\section*{Break-up of a hot metal wire: can I drop diffusion through the interior?}

\textbf{Question.} I am modelling a suspended cylindrical metal wire in a device stack. Its radius is $R=$ 200~nm and it is annealed at $T=$ 970~K. If atoms move along the surface only, a ripple of wavenumber $k$ grows at the rate
\begin{equation}
\omega_0=\frac{B}{R^4}\,x^2(1-x^2),\qquad x=kR ,
\end{equation}
so the fastest ripple has the wavelength $2\sqrt2\,\pi R$, or 8.89 $R$. If atoms move through the interior only, I find 9.01 $R$ instead. The two differ by just 1.4\%. Does that mean I can ignore the interior altogether?

My model parameters are all assumed: surface energy $\gamma=$ 1.5~J/m$^2$, atomic volume $\Omega=$ 0.012~nm$^3$, surface layer thickness $\delta_s=$ 0.25~nm, surface diffusivity $D_s=$ 100~$\mu$m$^2$/s and volume diffusivity $D_v=$ 0.01~$\mu$m$^2$/s.

\bigskip
\textbf{Answer.} For the wavelength, nearly; for the rate, it depends on the radius. With your parameters the interior lengthens the fastest ripple by 0.053\%, but speeds up its growth by 3.8\%. The close agreement of your two wavelengths says nothing about the second number.

\textbf{Where the assumption enters}

Take an isotropic, constant $\gamma$, constant diffusivities, local equilibrium at the surface and no transport through the vapour. Let the wire have the shape $r=R+a(t)\cos kz$ with $a\ll R$ and $ka\ll1$. To first order in $a$, the sum of the principal curvatures, counted positive for a cylinder, is
\begin{equation}
K=\frac1R+a\left(k^2-\frac1{R^2}\right)\cos kz .
\end{equation}
Let $\mu$ be the diffusion potential (atom minus vacancy), measured from its value under a flat surface. At the wire surface $\mu=\gamma\Omega K$. The surface flux, in atoms per unit length and time, is
\begin{equation}
J_s=-\frac{D_s\delta_s}{\Omega k_BT}\,\frac{\partial\mu}{\partial z}.
\end{equation}
The surface moves outward where atoms arrive, either along it or from below:
\begin{equation}
\dot a\cos kz=\Omega\left(J_r\big|_{r=R}-\frac{\partial J_s}{\partial z}\right).
\end{equation}
Here $J_r$ is the outward flux from the interior. Setting $J_r=0$ is the assumption in question. It leaves your $\omega_0$, with $B=D_s\delta_s\gamma\Omega/(k_BT)$.

\textbf{Putting the interior back}

Inside the wire, use
\begin{equation}
\mathbf J=-\frac{D_v}{\Omega k_BT}\nabla\mu .
\end{equation}
If the interior flux is quasi-steady and there are no internal sources or sinks, then $\nabla^2\mu=0$. The solution that is finite on the axis and matches the surface value is
\begin{equation}
\mu=\gamma\Omega\left[\frac1R+a\left(k^2-\frac1{R^2}\right)\frac{I_0(kr)}{I_0(kR)}\cos kz\right],
\end{equation}
where $I_0$ and $I_1$ are modified Bessel functions. Since $I_0'=I_1$, the mass balance gives
\begin{equation}
\omega=\frac{B}{R^4}\,x^2(1-x^2)\,\bigl[1+\beta q(x)\bigr],\qquad
q(x)=\frac{I_1(x)}{x\,I_0(x)},\qquad
\beta=\frac{D_vR}{D_s\delta_s}.
\end{equation}
The bracket is positive, so the cutoff stays at $x=1$, that is, at the wavelength $2\pi R$, whatever the value of $\beta$. The fastest ripple can move, though.

\textbf{The first correction}

Write $f(x)=x^2(1-x^2)$. Its peak is at $x_0=1/\sqrt2$, where $f=1/4$, $f'=0$ and $f''=-4$. For small $\beta$, the condition that $f(1+\beta q)$ be stationary reads
\begin{equation}
-4\,\delta x+\frac{\beta}{4}\,q'(x_0)=0
\quad\Rightarrow\quad
\delta x=\frac{\beta}{16}\,q'(x_0).
\end{equation}
With $\rho=I_1/I_0$ and $I_1'=I_0-I_1/x$,
\begin{equation}
q'(x)=\frac1x-\frac{2\rho}{x^2}-\frac{\rho^2}{x}.
\end{equation}
Because $\lambda=2\pi R/x$, the relative change in wavelength is $-\sqrt2\,\delta x$. Writing $\rho_0=\rho(x_0)=$ 0.333, this is
\begin{equation}
\frac{\Delta\lambda_{\max}}{\lambda_{\max}}
=\frac{\rho_0^2+2\sqrt2\,\rho_0-1}{8}\,\beta .
\end{equation}
The coefficient of $\beta$ is 0.00666. For the peak rate, the shift of $x$ does not matter at first order, because $f'(x_0)=0$. What remains is
\begin{equation}
\frac{\Delta\omega_{\max}}{\omega_{\max}}=\beta q(x_0)=\sqrt2\,\rho_0\,\beta ,
\end{equation}
with the coefficient 0.471. The relative correction to the rate is therefore 71 times the relative correction to the wavelength.

\textbf{Why the wavelength barely notices}

For long waves $q\to1/2$. If $q$ had that value at every $x$, the interior would multiply the whole growth curve by $1+\beta/2$ and leave its peak in place. The factor has a plain meaning:
\begin{equation}
\frac{\beta}{2}=\frac{D_v\,\pi R^2}{D_s\,\delta_s\,2\pi R}.
\end{equation}
This compares two parallel paths along the wire, the cross-section and the surface layer, each weighted by its diffusivity. The wavelength responds only to the variation of $q$ with $x$. At $x_0$ the slope $q'$ is negative, so the peak moves towards longer waves.

That is why your two limiting wavelengths cannot settle the matter. They compare the positions of two peaks, while the speed depends on how much the two paths carry together.

\textbf{Your wire}

Your parameters give $\beta=$ 0.0800. The table compares the surface-only result, the first correction and the numerically located peak of the full $\omega(x)$. The time $\tau=1/\omega_{\max}$ is the time in which the ripple amplitude grows by a factor $e$.

\begin{center}
\begin{tabular}{lcc}
 & $\lambda_{\max}$ (nm) & $\tau$ (s)\\
\hline
surface only & 1777.2 & 190.5\\
with first correction & 1778.1 & 183.5\\
full expression & 1778.1 & 183.5
\end{tabular}
\end{center}

Temperature enters $\tau$ through $B$. It enters $\beta$ only through the ratio $D_v/D_s$, and $\gamma$ and $\Omega$ cancel from $\beta$ entirely.

At fixed diffusivities $\beta$ grows in proportion to $R$, so a thicker wire needs the interior more. To first order, the rate correction reaches one tenth at
\begin{equation}
R_{1/10}=\frac{D_s\delta_s}{10\sqrt2\,\rho_0D_v},
\end{equation}
which is 531~nm for your assumed diffusivities and layer thickness. At that radius the wavelength correction is still only 0.14\%. So you can keep $2\sqrt2\,\pi R$ for the spacing there, but an anneal-time estimate to better than ten per cent needs the factor $1+\sqrt2\,\rho_0\beta$ in the rate.

The correction to the peak growth rate climbs steadily as the wire gets thicker, while the correction to the wavelength stays close to zero on the same scale. Both curves compare the peak of the full $\omega(x)$ with the surface-only result, at fixed $D_s=$ 100~$\mu$m$^2$/s, $D_v=$ 0.01~$\mu$m$^2$/s and $\delta_s=$ 0.25~nm. The vertical line marks $R_{1/10}$.

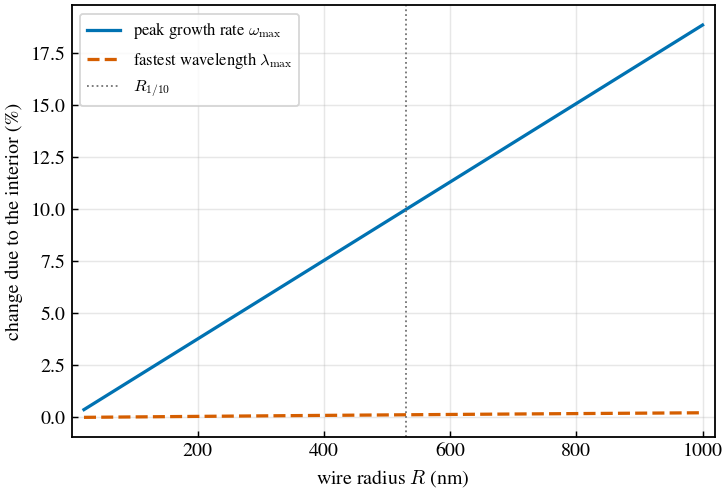

